# Silicon consumed by a dopant glass: response to changed conditions

## The question and the model

A phosphorus glass on silicon releases a dose $Q_0$ = 10¹⁴ cm$^{-2}$ into a shallow layer. I want the sign and size of the change in silicon consumed and oxide formed when I alter one condition of this step. For each change I first predict the effect by reasoning and then calculate it.

My premises are these:

1. The interface is planar, and all amounts are counted per unit area.
2. The glass supplies the dopant M as an oxide $\mathrm{M_2O}_v$, where $v$ is the oxidation number of M, and it does not run out. The released dose $Q$ is the net number of dopant atoms reduced to the element.
3. Silicon is the reducing agent, and all oxygen given up by the dopant ends in stoichiometric $\mathrm{SiO_2}$. No other oxygen takes part.
4. Every released atom enters the crystal and occupies a lattice site. A site has the volume $1/N_{\mathrm{Si}}$ whichever atom sits on it, and the crystal stores no vacancies or interstitials.
5. The number densities are assumed round values: $N_{\mathrm{Si}}$ = 5 × 10²² cm$^{-3}$ for atoms in the crystal and $N_{\mathrm{SiO_2}}$ = 2.2 × 10²² cm$^{-3}$ for formula units in the oxide.

All lengths below belong to this model. Where a change lifts a premise, I say so.

## The relation I predict from

I write the reaction for one released atom as

$$a\,\mathrm{M_2O}_v+r\,\mathrm{Si}\;\to\;b\,\mathrm{SiO_2}+\mathrm{M}.$$

The dopant balance gives $2a=1$, the oxygen balance $va=2b$, and the silicon balance $r=b$. Hence $r=b=v/4$: each released atom costs $r$ silicon atoms and makes $r$ units of oxide. In whole numbers,

$$2\,\mathrm{P_2O_5}+5\,\mathrm{Si}\to5\,\mathrm{SiO_2}+4\,\mathrm{P},\qquad r=\tfrac54,$$

$$2\,\mathrm{B_2O_3}+3\,\mathrm{Si}\to3\,\mathrm{SiO_2}+4\,\mathrm{B},\qquad r=\tfrac34.$$

A dose $Q$ therefore oxidises $rQ$ silicon atoms per area. Dividing by the number densities turns this count into thicknesses:

$$d_{\mathrm{Si}}=\frac{rQ}{N_{\mathrm{Si}}},\qquad d_{\mathrm{ox}}=\frac{rQ}{N_{\mathrm{SiO_2}}}.\tag{1}$$

Here $d_{\mathrm{Si}}$ is the thickness of pure silicon that contains the oxidised atoms. Likewise $d_{\mathrm{ox}}$ is the thickness the new $\mathrm{SiO_2}$ would have as a separate layer; it does not include the loss of dopant oxide from the glass.

The motion of the interface needs a separate count, because the crystal loses $rQ$ silicon atoms but gains $Q$ dopant atoms. I measure the displacement $s$ against the lattice deep in the wafer and take it positive into the crystal. By premise 4,

$$s=\frac{(r-1)\,Q}{N_{\mathrm{Si}}}.\tag{2}$$

For my reference case, phosphorus at $Q_0$, the reaction oxidises 1.25 × 10¹⁴ silicon atoms per cm$^2$. This gives $d_{\mathrm{Si}}$ = 0.0250 nm, $d_{\mathrm{ox}}$ = 0.0568 nm and $s$ = 0.00500 nm. The consumed thickness is 0.0921 of the mean atomic spacing $N_{\mathrm{Si}}^{-1/3}$ = 0.271 nm, so I read these lengths as averages over the area.

With primes marking the changed case, Eq. (1) gives for either thickness $d$ and its own density $N$

$$\frac{d'}{d}=\frac{r'}{r}\,\frac{Q'}{Q}\,\frac{N}{N'}.\tag{3}$$

Under premises 1 to 3, I can thus predict a response by asking which of these three factors the change touches.

## Change 1: a larger dose

I raise the dose to 10¹⁵ cm$^{-2}$.

**Prediction.** Each additional atom brings the same amount of oxygen as the earlier ones, and the densities stay fixed. Both thicknesses should rise in proportion to the dose, by a factor of 10. The interface should move further in by the same factor.

**Calculation.** Equations (1) and (2) give $d_{\mathrm{Si}}$ = 0.250 nm, $d_{\mathrm{ox}}$ = 0.568 nm and $s$ = 0.0500 nm. The consumed thickness is still below one atomic spacing. Setting $d_{\mathrm{Si}}=N_{\mathrm{Si}}^{-1/3}$ shows that it reaches that spacing at $Q=N_{\mathrm{Si}}^{2/3}/r$ = 1.09 × 10¹⁵ cm$^{-2}$.

## Change 2: boron in place of phosphorus

I keep the dose at $Q_0$ and change the glass.

**Prediction.** A boron atom gives up 3/2 oxygen atoms, against 5/2 for phosphorus. Both thicknesses should fall to 3/5 of their reference values. The interface should reverse its direction: four boron atoms enter the crystal for every three silicon atoms that leave, so the crystal gains sites.

**Calculation.** With $r=3/4$ I find $d_{\mathrm{Si}}$ = 0.0150 nm and $d_{\mathrm{ox}}$ = 0.0341 nm, each lower by 40 percent. The factor $r-1$ goes from $+1/4$ to $-1/4$, so $s$ = −0.00500 nm. The interface moves outward although silicon is being consumed.

To consume as much silicon as in the reference case, I would need a boron dose of $\tfrac53Q_0$ = 1.67 × 10¹⁴ cm$^{-2}$. The element enters Eq. (1) through $v$ alone, so a source supplying phosphorus as $\mathrm{P_2O_3}$ would give the same three lengths as boron.

## Change 3: a longer or hotter release

Time and temperature do not appear in Eq. (1), so I need a model of how they set the dose. I let the reaction hold the phosphorus concentration at the interface at an assumed $C_s$ = 10²⁰ cm$^{-3}$, independent of time and temperature. The crystal is semi-infinite and initially undoped. The diffusivity is independent of concentration and follows $D=D_0\exp(-E/k_BT)$, with constant $D_0$ and an assumed $E$ = 3.5 eV. The reference step runs at $T_0$ = 1200 K for the time that releases $Q_0$. I either quadruple that time or raise the temperature to $T_1$ = 1250 K.

**Prediction.** The profile has a fixed height and a depth proportional to $\sqrt{Dt}$, so its area should scale as $\sqrt{Dt}$. Four times the time should double both thicknesses. Heating should increase them with half the activation energy of diffusion.

**Calculation.** I solve $\partial_tC=D\,\partial_x^2C$ for $x>s(t)$, with the depth $x$ measured from the initial interface. I try $s=2\lambda\sqrt{Dt}$ with constant $\lambda$. The profile

$$C(x,t)=C_s\,\frac{\operatorname{erfc}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erfc}\lambda}$$

satisfies the diffusion equation, equals $C_s$ at $x=s$ and vanishes at depth. Its integral from $s$ to infinity is the released dose,

$$Q=2C_s\sqrt{Dt}\;g(\lambda),\qquad g(\lambda)=\frac{e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erfc}\lambda}-\lambda.\tag{4}$$

Inserting this in Eq. (2) gives

$$\lambda=(r-1)\,\frac{C_s}{N_{\mathrm{Si}}}\,g(\lambda).$$

This condition contains neither $D$ nor $t$, which confirms the trial form and the scaling $Q\propto\sqrt{Dt}$ with the moving interface included. Its root is $\lambda$ = 2.82 × 10⁻⁴, and the reference dose corresponds to $\sqrt{Dt}$ = 8.86 nm.

At four times the duration I obtain $d_{\mathrm{Si}}$ = 0.0500 nm and $d_{\mathrm{ox}}$ = 0.114 nm. For the temperature change at fixed duration, Eqs. (3) and (4) give

$$\frac{d'}{d}=\exp\!\left[\frac{E}{2k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right].$$

The factor is 1.97, so $d_{\mathrm{Si}}$ = 0.0492 nm and $d_{\mathrm{ox}}$ = 0.112 nm. The local sensitivity is $\partial\ln d/\partial T=E/(2k_BT^2)$, which is 1.41 percent per kelvin at $T_0$.

## Change 4: a drive-in without the source

After the reference step I remove the glass, seal the surface against both dopant and oxygen, and heat again.

**Prediction.** The layer deepens, but spreading atoms that are already released reduces no further dopant oxide. I expect no change in any of the three lengths.

**Calculation.** The sealed surface stays at $x=s$ and carries no flux, and the flux also vanishes at depth. Therefore

$$\frac{dQ}{dt}=D\int_s^\infty\partial_x^2C\,dx=D\,\big[\partial_xC\big]_s^\infty=0.$$

All three factors in Eq. (3) equal 1. The same increase of $Dt$ that doubles the consumption with the glass in place adds nothing here. The depth of a doped layer thus does not by itself determine how much silicon was consumed to make it.

## Change 5: part of the released phosphorus escapes

I relax premise 4. A fraction $f$ = 0.8 of the released atoms enters the crystal, and the rest escapes as the element without being oxidised again. I still require the dose $Q_0$ in the crystal.

**Prediction.** An escaping atom has already handed its oxygen to the silicon. Both thicknesses should therefore rise by the factor $1/f$. The displacement should rise by a larger factor, because the escaping atoms remove silicon and fill no sites.

**Calculation.** The released dose is $Q=Q_0/f$ = 1.25 × 10¹⁴ cm$^{-2}$. Equation (1) gives $d_{\mathrm{Si}}$ = 0.0312 nm and $d_{\mathrm{ox}}$ = 0.0710 nm, each higher by 25 percent. The site count now reads

$$s=\left(\frac rf-1\right)\frac{Q_0}{N_{\mathrm{Si}}},$$

which is 0.0112 nm, or 2.25 times the reference value. The sign of $s$ is that of $r-f$. For phosphorus it is positive at every $0<f\le1$, whereas for boron the outward motion turns into a recession when $f$ falls below 3/4.

The site count with partial escape gives the two curves of $s$ against $f$ in the figure, where I hold the dose in the crystal at $Q_0$ = 10¹⁴ cm$^{-2}$. Without escape, at $f=1$, phosphorus and boron move the interface by the same 0.00500 nm in opposite directions. Both curves rise as $f$ falls, and the boron curve crosses zero at $f=3/4$, where the entering atoms exactly fill the sites of the oxidised silicon.

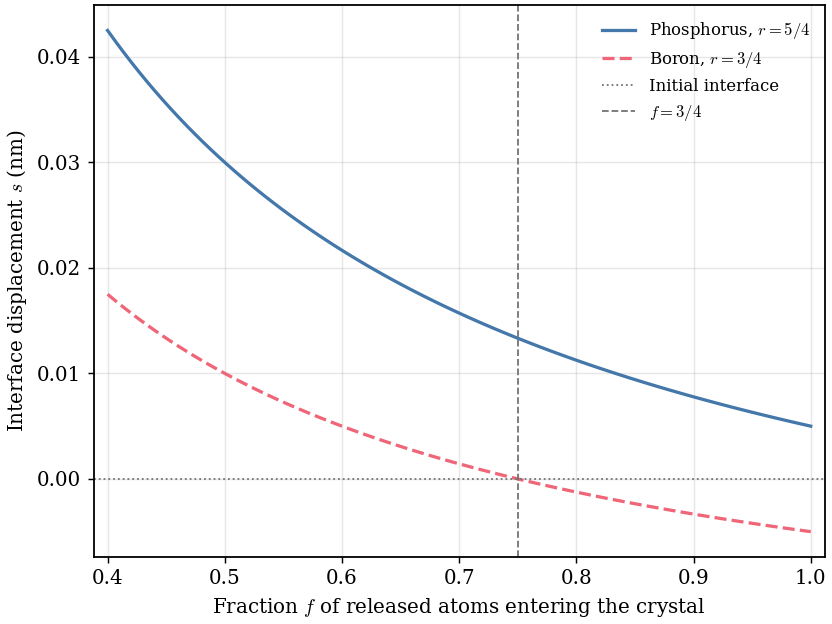

## Change 6: oxygen arrives from the gas

I relax premise 3 and let $\Phi$ = 2.5 × 10¹⁴ molecules of $\mathrm{O_2}$ per cm$^2$ react during the step. The net released dose stays at $Q_0$.

**Prediction.** Each molecule oxidises one more silicon atom and releases no dopant. The effect should be positive and additive, with a relative size $\Phi/(rQ_0)$ = 2.

**Calculation.** Let $n$ be the number of $\mathrm{SiO_2}$ units formed per area. The oxygen balance becomes $2n=vQ/2+2\Phi$, so

$$n=rQ+\Phi,\qquad d_{\mathrm{Si}}=\frac{n}{N_{\mathrm{Si}}},\qquad d_{\mathrm{ox}}=\frac{n}{N_{\mathrm{SiO_2}}},\qquad s=\frac{n-Q}{N_{\mathrm{Si}}}.\tag{5}$$

This balance involves the initial and final amounts alone. It therefore holds whether the gas oxidises silicon directly or first reoxidises phosphorus that is then reduced again.

I find $d_{\mathrm{Si}}$ = 0.0750 nm, $d_{\mathrm{ox}}$ = 0.170 nm and $s$ = 0.0550 nm. If I inferred the dose from this oxide thickness with Eq. (1), I would overestimate it by a factor of 3.

The added oxygen also weakens the relative responses to dose and dopant. At fixed $\Phi$,

$$\frac{\partial\ln d}{\partial\ln Q}=\frac{rQ}{rQ+\Phi},$$

which is 0.333 here instead of 1. Switching to boron at the same $\Phi$ lowers the thicknesses by 13.3 percent instead of 40 percent.

## Change 7: a less dense oxide

I lower the assumed $N_{\mathrm{SiO_2}}$ by 10 percent, to 1.98 × 10²² cm$^{-3}$.

**Prediction.** The atom counts stay the same, so the silicon consumed and the interface position should not respond. The same oxide units take more room, and $d_{\mathrm{ox}}$ should rise. Since it varies inversely with density, its percentage rise should exceed the percentage fall in density.

**Calculation.** Equation (1) gives $d_{\mathrm{ox}}$ = 0.0631 nm, an increase of 11.1 percent. Neither $d_{\mathrm{Si}}$ nor $s$ contains the oxide density, so both keep their reference values.

## The responses side by side

Each entry is the changed value divided by the reference value. A negative entry means that the interface moves outward.

| Change | $d_{\mathrm{Si}}'/d_{\mathrm{Si}}$ | $d_{\mathrm{ox}}'/d_{\mathrm{ox}}$ | $s'/s$ |
|---|---|---|---|
| Larger dose | 10 | 10 | 10 |
| Boron | 0.600 | 0.600 | −1 |
| Four times the duration | 2 | 2 | 2 |
| Release at 1250 K | 1.97 | 1.97 | 1.97 |
| Sealed drive-in | 1 | 1 | 1 |
| Partial escape | 1.25 | 1.25 | 2.25 |
| Added oxygen | 3 | 3 | 11 |
| Less dense oxide | 1 | 1.11 | 1 |

The two thickness columns agree in every row but the last, because each consumed silicon atom makes one oxide unit. Dividing the two thicknesses in Eq. (1) or Eq. (5) gives

$$\frac{d_{\mathrm{Si}}}{d_{\mathrm{ox}}}=\frac{N_{\mathrm{SiO_2}}}{N_{\mathrm{Si}}},$$

which is 0.440 for changes 1 to 6 and 0.396 for change 7. This ratio carries no information on the dopant, the dose or the origin of the oxygen. The number of silicon atoms consumed per dopant atom in the crystal equals $r$ under my original premises, $r/f$ with partial escape, and $r+\Phi/Q_0$ with added oxygen.